# Bohm speed with negative ions: O₂⁺ entering a wafer sheath

## Problem

An oxygen plasma faces a flat wafer that is held at a fixed negative potential. The plasma contains O₂⁺ ions, electrons and singly charged negative ions. Describe the sheath with the following premises.

- The sheath is steady and planar, and the coordinate $x$ increases toward the wafer.
- The positive ions are cold: all of them enter with the same speed $u$ toward the wafer. Inside the sheath they do not collide and are neither created nor lost.
- The electrons and the negative ions each follow a Boltzmann distribution, with temperatures $T_e$ and $T_-$.
- The sheath edge is the plasma-side limit in which the net charge, the electric field and the potential $\Phi$ tend to zero. On the length scale of the sheath it lies at $x\to-\infty$.
- A monotonic sheath is one in which $\Phi$ falls steadily from zero at the edge to $-V_w$ at the wafer.

Temperatures are given in volts, so that $eT_e$ is an energy, with $e$ the elementary charge. The subscript $s$ marks a value at the sheath edge. The data of the exercise are:

| Quantity | Symbol | Value |
|---|---|---|
| Mass of O₂⁺ | $M$ | 32 amu |
| Electron temperature | $T_e$ | 3 V |
| Temperature ratio | $\gamma=T_e/T_-$ | 50 |
| Electronegativity at the edge | $\alpha_s=n_{-s}/n_{es}$ | 0.1 |
| Electron density at the edge | $n_{es}$ | 10¹⁶ m⁻³ |
| Potential drop across the sheath | $V_w$ | 100 V |

**(a)** Derive the lower bound on $u$ that a monotonic sheath requires near its edge, the Bohm speed with negative ions.

**(b)** Evaluate this speed and compare it with the value without negative ions.

**(c)** Decide whether ions entering at this speed can form a monotonic sheath, and find the speed that must be exceeded for the sheath to reach the wafer.

**(d)** Examine the entry speeds $u_1$ = 1600 m/s and $u_2$ = 2200 m/s. Where a monotonic sheath exists, find the ion current density, the ion impact energy and the field at the wafer.

## Solution

### (a) The condition at the sheath edge

**Densities.** Neutrality at the edge fixes the positive-ion density there:

$$n_{+s}=n_{es}+n_{-s}=(1+\alpha_s)\,n_{es}.$$

Let $v$ be the ion speed at a point where the potential is $\Phi\le 0$. Conservation of energy and of flux give

$$\tfrac12Mv^2+e\Phi=\tfrac12Mu^2,\qquad n_+v=n_{+s}u.$$

Eliminating $v$ and adding the two Boltzmann relations, we have

$$n_+=n_{+s}\left(1-\frac{2e\Phi}{Mu^2}\right)^{-1/2},\qquad n_e=n_{es}\,e^{\Phi/T_e},\qquad n_-=\alpha_s n_{es}\,e^{\gamma\Phi/T_e}.\tag{1}$$

All three densities fall as the potential falls. The positive ions thin out because they speed up, and the negative species thin out because they are repelled. The sign of the space charge depends on which loss is greater.

**Poisson's equation.** In SI units the potential obeys

$$\frac{d^2\Phi}{dx^2}=-\frac{e}{\varepsilon_0}\,(n_+-n_e-n_-),$$

where $\varepsilon_0$ is the vacuum permittivity. Define a speed and a length,

$$u_0=\sqrt{\frac{eT_e}{M}},\qquad \lambda=\sqrt{\frac{\varepsilon_0T_e}{e\,n_{es}}},$$

and with them the dimensionless variables

$$\eta=-\frac{\Phi}{T_e},\qquad \xi=\frac{x}{\lambda},\qquad w=\frac{u}{u_0}.$$

The scaled drop $\eta$ rises from zero at the edge to $\eta_w=V_w/T_e$ at the wafer. Inserting (1) into Poisson's equation gives

$$\frac{d^2\eta}{d\xi^2}=\rho(\eta),\qquad \rho(\eta)=\frac{1+\alpha_s}{\sqrt{1+2\eta/w^2}}-e^{-\eta}-\alpha_se^{-\gamma\eta}.\tag{2}$$

Here $\rho$ is the net charge density in units of $e\,n_{es}$.

**First integral.** Multiply (2) by $d\eta/d\xi$ and integrate from the edge, where both $\eta$ and $d\eta/d\xi$ vanish:

$$\frac12\left(\frac{d\eta}{d\xi}\right)^2=G(\eta),\qquad G(\eta)=\int_0^\eta\rho(\eta')\,d\eta'.\tag{3}$$

Integrating term by term gives

$$G(\eta)=(1+\alpha_s)\left[w^2\left(\sqrt{1+\frac{2\eta}{w^2}}-1\right)-p(\eta)\right],\tag{4}$$

where the contribution of the two negative species is collected in

$$p(\eta)=\frac{1-e^{-\eta}+(\alpha_s/\gamma)\left(1-e^{-\gamma\eta}\right)}{1+\alpha_s}.\tag{5}$$

The left side of (3) is a square. The potential therefore cannot take a value at which $G$ is negative.

**Expansion near the edge.** Use the series $(1+z)^{-1/2}=1-z/2+3z^2/8-\dots$ with $z=2\eta/w^2$, together with the series of the exponentials. The constant terms in (2) cancel by neutrality, which leaves $\rho=A\eta+B\eta^2/2+\dots$ and hence

$$G=\frac{A}{2}\,\eta^2+\frac{B}{6}\,\eta^3+\dots,\tag{6}$$

$$A=1+\gamma\alpha_s-\frac{1+\alpha_s}{w^2},\qquad B=\frac{3(1+\alpha_s)}{w^4}-1-\gamma^2\alpha_s.$$

If $A$ is negative, $G$ is negative for all sufficiently small positive $\eta$, and the potential cannot start to fall. A monotonic sheath thus requires $A\ge0$, that is, $w^2\ge w_B^2=(1+\alpha_s)/(1+\gamma\alpha_s)$. Restoring the units,

$$\boxed{\,u\ \ge\ u_B=\sqrt{\frac{eT_e}{M}\,\frac{1+\alpha_s}{1+\gamma\alpha_s}}\,}\tag{7}$$

This is the Bohm criterion with negative ions. For $\alpha_s=0$, or for $\gamma=1$, it reduces to $u\ge u_0$. It is a necessary condition, obtained from the leading term of (6).

### (b) The Bohm speed in numbers

The ion mass is $M$ = 5.314 × 10⁻²⁶ kg and the electron thermal energy is $eT_e$ = 4.807 × 10⁻¹⁹ J. Since 1 J/kg equals 1 m²/s², their ratio is $eT_e/M$ = 9.045 × 10⁶ m²/s². The Bohm speed without negative ions is its square root, $u_0$ = 3008 m/s.

With $1+\alpha_s$ = 1.1 and $1+\gamma\alpha_s$ = 6.0, we find $w_B^2$ = 0.183 and $w_B$ = 0.4282. Equation (7) gives

$u_B$ = 0.4282 × 3008 m/s = **1288 m/s**.

The negative ions lower the bound to less than half of $u_0$. The corresponding entry energy $Mu_B^2/2$ is 0.275 eV, against 1.50 eV at the speed $u_0$.

To see why the change is so large, write (7) as $u_B=\sqrt{eT_{\rm eff}/M}$, with

$$\frac{n_{es}+n_{-s}}{T_{\rm eff}}=\frac{n_{es}}{T_e}+\frac{n_{-s}}{T_-}.$$

Each term on the right is the density that one species loses per volt of potential drop at the edge. Here $T_-$ = 0.060 V, so the negative ions, which carry 9.1 % of the negative charge, supply 83 % of this sum. The effective temperature is $T_{\rm eff}$ = 0.55 V.

### (c) The condition across the whole sheath

**Entry at the Bohm speed.** At $u=u_B$ the coefficient $A$ vanishes, and the cubic term of (6) decides the sign of $G$ near the edge. Setting $w=w_B$ in $B$ gives

$$B=\frac{3(1+\gamma\alpha_s)^2}{1+\alpha_s}-1-\gamma^2\alpha_s=\frac{2\gamma^2\alpha_s^2-(\gamma^2-6\gamma+1)\,\alpha_s+2}{1+\alpha_s}.\tag{8}$$

For $\gamma$ = 50 the numerator is negative between its two roots, $\alpha_s$ = 9.11 × 10⁻⁴ and $\alpha_s$ = 0.439. Our edge value lies in this interval, and (8) gives $B$ = −153. Then $G$ is negative just inside the edge, so **ions entering at $u_B$ do not form a monotonic sheath for these data**.

The densities (1) show the cause. Take $u=u_B$ and $\eta$ = 0.1, a drop of 0.30 V. In units of $n_{es}$, the negative-ion density has fallen from 0.1 to 6.7 × 10⁻⁴, so this species has little left to lose. The electron density is still 0.905, while the slow positive ions have thinned from 1.1 to 0.761. The net charge is negative, $\rho$ = −0.145, whereas a field that grows toward the wafer needs positive charge.

**A condition at every potential.** The potential must pass through all values up to $\eta_w$, so we return to the full expression (4). From (5), $p(0)=0$ and

$$\frac{dp}{d\eta}=\frac{e^{-\eta}+\alpha_se^{-\gamma\eta}}{1+\alpha_s},$$

which lies between 0 and 1 for $\eta>0$. It follows that $0<p<\eta$. The inequality $G>0$ reads

$$\sqrt{w^4+2\eta w^2}>w^2+p.$$

Both sides are positive and may be squared. The terms $w^4$ cancel, leaving $2w^2(\eta-p)>p^2$, or

$$w^2>h(\eta),\qquad h(\eta)=\frac{p^2}{2(\eta-p)}.\tag{9}$$

The function $h$ does not contain the entry speed. It gives the value that $w^2$ must exceed for $G$ to be positive at the drop $\eta$. Near the edge $p=\eta-\eta^2/(2w_B^2)+\dots$, so $h\to w_B^2$ as $\eta\to0$, which recovers the bound (7).

If (9) holds throughout $0<\eta\le\eta_w$, equation (3) can be integrated from the wafer position $\xi_w$:

$$\xi_w-\xi=\int_\eta^{\eta_w}\frac{d\eta'}{\sqrt{2G(\eta')}}.\tag{10}$$

This defines a monotonic profile. The integral diverges as $\eta\to0$, because $G$ vanishes at least quadratically there, which places the edge at $x\to-\infty$ as required. Condition (9) over the whole interval is therefore sufficient.

**The largest required speed.** Evaluating (5) and (9) with the data gives:

| $\eta$ | Drop $\eta T_e$ (V) | $h(\eta)$ | $u_0\sqrt{h}$ (m/s) |
|---|---|---|---|
| $\to0$ | $\to0$ | 0.183 | 1288 |
| 0.02 | 0.0600 | 0.216 | 1397 |
| 0.05 | 0.150 | 0.265 | 1548 |
| 0.1 | 0.300 | 0.334 | 1738 |
| 0.2 | 0.600 | 0.416 | 1939 |
| 0.431 | 1.29 | 0.462 | 2045 |
| 1 | 3.00 | 0.392 | 1884 |
| 2 | 6 | 0.256 | 1522 |

A numerical scan of $0<\eta\le2$ shows a single maximum. Solving $dh/d\eta=0$ locates it at $\eta_*$ = 0.431, where $h_*$ = 0.462.

The rest of the sheath, out to $\eta_w$ = 33.3, is covered by a bound. By (5), $p$ stays below $p_\infty=(1+\alpha_s/\gamma)/(1+\alpha_s)$ = 0.911. Since $h$ increases with $p$ at fixed $\eta$, for $\eta\ge2$ we have $h<p_\infty^2/[2(2-p_\infty)]$ = 0.381. This is smaller than $h_*$, so the maximum found is the largest value in the sheath.

At $w^2=h_*$ the function $G$ touches zero at $\eta_*$ with zero slope. The integral (10) diverges there, and the potential does not get past $\eta_*$ in a finite distance. A monotonic sheath that reaches the wafer thus exists if and only if

$u>u_*=u_0\sqrt{h_*}$ = **2045 m/s**.

This threshold is 1.59 times $u_B$ and 0.680 times $u_0$. It corresponds to an entry energy of 0.693 eV.

### (d) The two entry speeds

**The slower stream.** The speed $u_1$ = 1600 m/s satisfies (7) but lies below $u_*$. Its scaled value gives $w^2$ = 0.283, and $h$ first reaches this value at $\eta$ = 0.0618, a drop of 0.185 V. There $G=0$, so the field vanishes. The net charge at that point is negative, $\rho$ = −0.0269, so by (2) $\eta$ passes through a maximum and the potential turns back. No monotonic sheath connects this stream to the wafer.

The speed $u_0\sqrt{h(\eta)}$ that the entering ions must exceed is plotted against the scaled drop $\eta$ out to the wafer, for $\alpha_s$ = 0.1, $\gamma$ = 50 and $T_e$ = 3 V. It starts from $u_B$ at the edge, rises to $u_*$ = 2045 m/s at $\eta_*$ = 0.431, and then falls. The line of the slower stream $u_1$ lies above $u_B$ but meets the curve at $\eta$ = 0.0618, where the potential turns back, whereas that of the faster stream $u_2$ stays above the curve throughout.

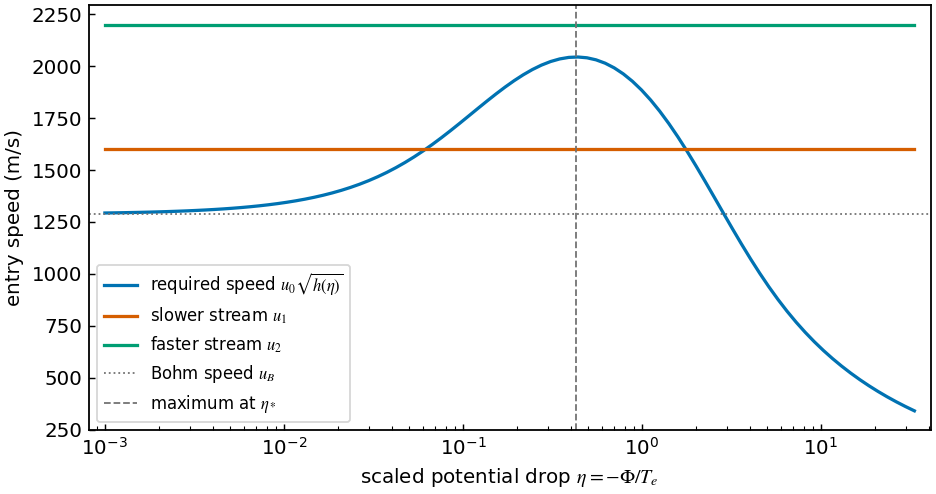

**The faster stream.** The speed $u_2$ = 2200 m/s gives $w^2$ = 0.535, which exceeds $h_*$, so a monotonic sheath exists. The ion flux is conserved, and the positive-ion current density at the wafer equals its value at the edge, $J_+=e\,n_{+s}u_2$:

$J_+$ = 1.602 × 10⁻¹⁹ C × 1.1 × 10¹⁶ m⁻³ × 2200 m/s = **3.88 A/m²**.

Energy conservation gives the impact energy $\mathcal{E}=Mu_2^2/2+eV_w$:

$\mathcal{E}$ = 0.8 eV + 100.0 eV = **100.8 eV**.

The field follows from (3):

$$E_w=-\left.\frac{d\Phi}{dx}\right|_{\rm wafer}=\frac{T_e}{\lambda}\sqrt{2G(\eta_w)}.$$

The data give $\lambda$ = 0.129 mm, and (4) gives $G(\eta_w)$ = 5.01. Hence

$E_w$ = (3 V / 1.29 × 10⁻⁴ m) × 3.16 = **7.37 × 10⁴ V/m**,

directed toward the wafer.

Under the stated premises and at these edge densities, every monotonic sheath carries a positive-ion current density above $e\,n_{+s}u_*$ = 3.60 A/m². Taking (7) as an equality would give $e\,n_{+s}u_B$ = 2.27 A/m², which is 37 % below that limit.